# Swing of a cycled EEPROM cell: a wrong attempt and its repair

My first calculation below is **wrong**. It reads an interface-state density per electronvolt as a density per joule, and concludes that cycling leaves the subthreshold swing unchanged.

## The cell and my premises

I model the sense device of an EEPROM cell as an n-channel floating-gate transistor at $T$ = 300 K, after 100000 program/erase cycles. The elementary charge is $q>0$, and $\psi$ is the surface potential measured from the grounded body. All capacitances are per channel area. The parameters are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Tunnel-oxide capacitance $C_t$ | 0.004 F/m² |
| Control-gate to floating-gate capacitance $C_{pp}$ | 0.006 F/m² |
| Depletion capacitance $C_d$ | 0.001 F/m² |
| Channel area $A$ | 1 µm² |
| Interface-state density $D_{it}$ before cycling | 0 |
| $D_{it}$ after cycling, flat in energy | 1.0 × 10¹² cm⁻² eV⁻¹ |

My premises for a read sweep are these:

- The floating gate couples to the control gate and to the channel. Drain and source coupling are neglected.
- The floating-gate charge and any oxide charge stay fixed.
- The interface states stay in equilibrium with a single Fermi level.
- $C_d$ is constant and unchanged by cycling, and the inversion charge is left out of the charge balance.
- The current is $I=I_0\exp(q\psi/kT)$, with $I_0$ constant.

By the last premise, one decade of current takes a surface-potential step

$$\delta\psi=\ln 10\,\frac{kT}{q},$$

which is 59.5 mV. The swing at the control gate is

$$S=\frac{dV_{cg}}{d\log_{10}I}=\delta\psi\,\frac{dV_{cg}}{d\psi}.\tag{1}$$

## The wrong attempt

I start from the capacitive-divider form of the swing, which I derive further down:

$$S=\delta\psi\left(1+\frac{C_d+C_{it}}{C_s}\right),\qquad \frac1{C_s}=\frac1{C_t}+\frac1{C_{pp}},\qquad C_{it}=q^2D_{it}.\tag{2}$$

The series capacitance $C_s$ is 0.00240 F/m². The fresh cell, with $C_{it}=0$, has $S_0$ = 84.3 mV/decade.

For the cycled cell I convert square centimetres to square metres, get the number 1.0 × 10¹⁶ for the density, and take it to be in SI units. With $q$ in coulombs I write

> **Wrong:** $C_{it}$ = (1.602 × 10⁻¹⁹)² × 1.0 × 10¹⁶ F/m² = 2.57 × 10⁻²² F/m².

The increase in swing, $\Delta S=\delta\psi\,C_{it}/C_s$, then comes out as

> **Wrong:** $\Delta S$ = 6.37 × 10⁻¹⁸ mV/decade.

On this arithmetic the cycled cell still has a swing of 84.3 mV/decade, and I would allow no extra gate voltage for turning it off.

## The symptom

I check the capacitance by counting electrons. One decade of current moves the interface levels past the Fermi level by $q\,\delta\psi$ = 59.5 meV. The number of states that fill is the density times this energy window times the area:

$$n=D_{it}\,(q\,\delta\psi)\,A.$$

With the density per eV and the window in eV, the energy unit cancels without any conversion, and I find $n$ = 595 electrons.

The same number must follow from the capacitance as $C_{it}A\,\delta\psi/q$. My value of $C_{it}$ gives 9.54 × 10⁻¹⁷ electrons. Hundreds of states change their occupation, yet the capacitance that is supposed to describe them takes up far less than one electron.

A second check points to the cause. The same density, quoted per meV, is 1.0 × 10¹³ m⁻² meV⁻¹. Feeding that number through the same steps gives $\Delta S$ = 6.37 × 10⁻²¹ mV/decade, a different answer for the same cell. My result depends on the unit in which I happened to quote the density, so I have dropped an energy unit somewhere.

## The faulty line

The fault is the line for $C_{it}$, where I attached F/m² to the product. With $q$ in coulombs and the density per eV, its unit is

$$\frac{\mathrm{C}^2}{\mathrm{m}^2\,\mathrm{eV}},\qquad\text{whereas}\qquad \frac{\mathrm F}{\mathrm m^2}=\frac{\mathrm C^2}{\mathrm m^2\,\mathrm J}.$$

I define the pure number $\eta=(1\ \mathrm{eV})/(1\ \mathrm J)$, equal to 1.602 × 10⁻¹⁹. It is also the numerical value of $q$ in coulombs. An interval of one joule spans $1/\eta$ electronvolts, so a density of $d$ states per m² per eV is $d/\eta$ states per m² per joule. Hence

$$C_{it}=\eta^2\,\frac{d}{\eta}\ \mathrm{F/m^2}=\eta\,d\ \mathrm{F/m^2}.\tag{3}$$

I had written $\eta^2d$, which carries one factor of $\eta$ too many.

## The mended derivation

**Charge in the interface states.** I measure the energy $E$ of a state from midgap at the surface. Raising $\psi$ lowers the surface levels by $q\psi$, so on this scale the Fermi level is $\mu=\mu_0+q\psi$, with $\mu_0$ constant. Let the flat distribution run from $E_1$ to $E_2$, and let $f(\varepsilon)=1/(1+e^{\varepsilon/kT})$. The number of trapped electrons per area is

$$N=D_{it}\int_{E_1}^{E_2}f(E-\mu)\,dE.$$

Since $\partial f/\partial\mu=-\partial f/\partial E$,

$$\frac{dN}{d\mu}=D_{it}\,\bigl[f(E_1-\mu)-f(E_2-\mu)\bigr].$$

If $\mu$ stays at least $\Delta$ inside both edges, the bracket lies between $\tanh(\Delta/2kT)$ and 1. For an assumed $\Delta$ = 0.2 eV it falls short of 1 by at most 8.7 × 10⁻⁴, and I set it to 1.

Each captured electron changes the interface charge $Q_{it}$ by $-q$, whether the state is a donor or an acceptor. Therefore

$$C_{it}\equiv-\frac{dQ_{it}}{d\psi}=q\,\frac{dN}{d\mu}\,\frac{d\mu}{d\psi}=q^2D_{it}.\tag{4}$$

The two factors of $q$ do different jobs. One is the charge per electron. The other turns volts into energy, and it must deliver that energy in the unit used for $D_{it}$. For a density per eV it is 1 eV per volt, which reproduces (3).

**The gate stack.** I absorb the constant work-function differences into the gate potentials. Charge balance on the floating gate and at the channel gives

$$Q_{fg}=C_{pp}(V_{fg}-V_{cg})+C_t(V_{fg}-\psi),$$

$$C_t(V_{fg}-\psi)+Q_d+Q_{it}+Q_f=0.$$

Here $V_{fg}$ and $Q_{fg}$ are the potential and charge per area of the floating gate, $Q_d$ is the depletion charge, with $dQ_d/d\psi=-C_d$, and $Q_f$ is the fixed oxide charge, placed at the interface. On differentiating, $Q_{fg}$ and $Q_f$ drop out, so they shift the current curve without changing its slope:

$$C_{pp}(dV_{cg}-dV_{fg})=C_t(dV_{fg}-d\psi)=(C_d+C_{it})\,d\psi.$$

Adding the voltage changes across the two dielectrics to $d\psi$ gives

$$\frac{dV_{cg}}{d\psi}=1+(C_d+C_{it})\left(\frac1{C_t}+\frac1{C_{pp}}\right).$$

With (1) and (4) this proves (2). Subtracting the fresh swing removes $C_d$ and leaves

$$\boxed{\Delta S=\ln 10\,\frac{kT}{q}\,q^2D_{it}\left(\frac1{C_t}+\frac1{C_{pp}}\right)}\tag{5}$$

under the premises above. With $q$ in coulombs and the capacitances in F/m², $D_{it}$ must enter per m² per joule.

## The size of the error

The density of the cycled cell is 6.24 × 10³⁴ m⁻² J⁻¹. The two calculations compare as follows.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $C_{it}$ (F/m²) | 2.57 × 10⁻²² | 0.00160 |
| Electrons trapped per decade | 9.54 × 10⁻¹⁷ | 595 |
| $\Delta S$ (mV/decade) | 6.37 × 10⁻¹⁸ | 39.7 |
| Cycled swing $S$ (mV/decade) | 84.3 | 124 |

The mended capacitance agrees with the direct count. Supplying those $n$ electrons through the series capacitance takes an extra $qn/(AC_s)$ = 39.7 mV per decade, as (5) requires.

The slip made $C_{it}$ and $\Delta S$ too small by the factor $1/\eta$ = 6.24 × 10¹⁸. In the total swing it hid the whole cycling term, leaving $S$ too low by 32.0 % of its correct value.

To see what this does to a read margin, I ask for the current to fall by $m$ = 4 decades from a reference level in the subthreshold range. I measure the gate voltage from the point where the cycled cell carries that reference current, so that fixed-charge shifts cancel. The wrong attempt allows $mS_0$ = 337 mV, while the cell needs $mS$ = 496 mV. With the smaller allowance the current falls by $mS_0/S$ = 2.72 decades. The off-current of the cycled model cell then exceeds my wrong prediction by the factor $10^{\,m(1-S_0/S)}$ = 19.1.

The current of the cycled cell, divided by its reference level $I_{\mathrm{ref}}$, is plotted against the control-gate voltage for both calculations, at $T$ = 300 K and $D_{it}$ = 1.0 × 10¹² cm⁻² eV⁻¹. The wrong line keeps the fresh swing of 84.3 mV/decade and meets the target 337 mV below the reference point. The mended line, at 124 mV/decade, is still a factor of 19.1 too high there and meets the target only 496 mV below the reference point.

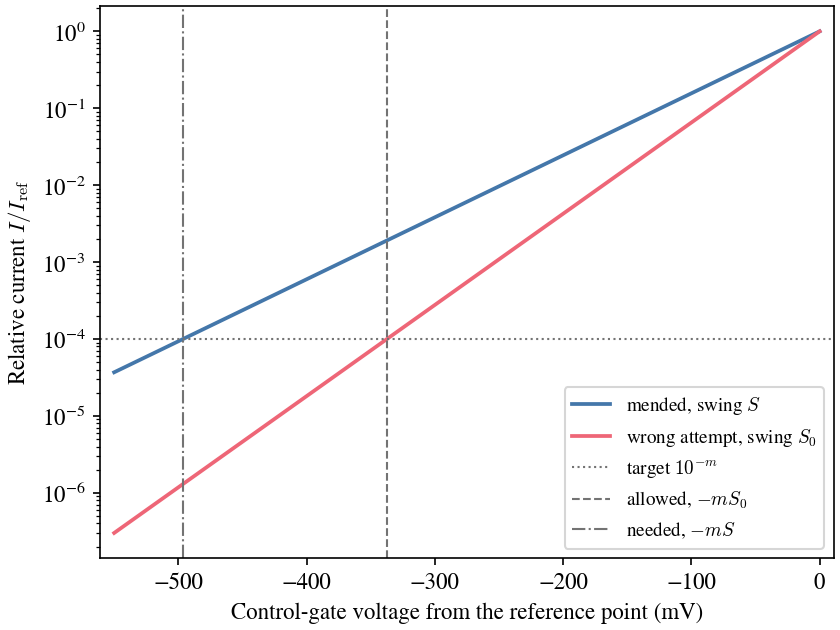

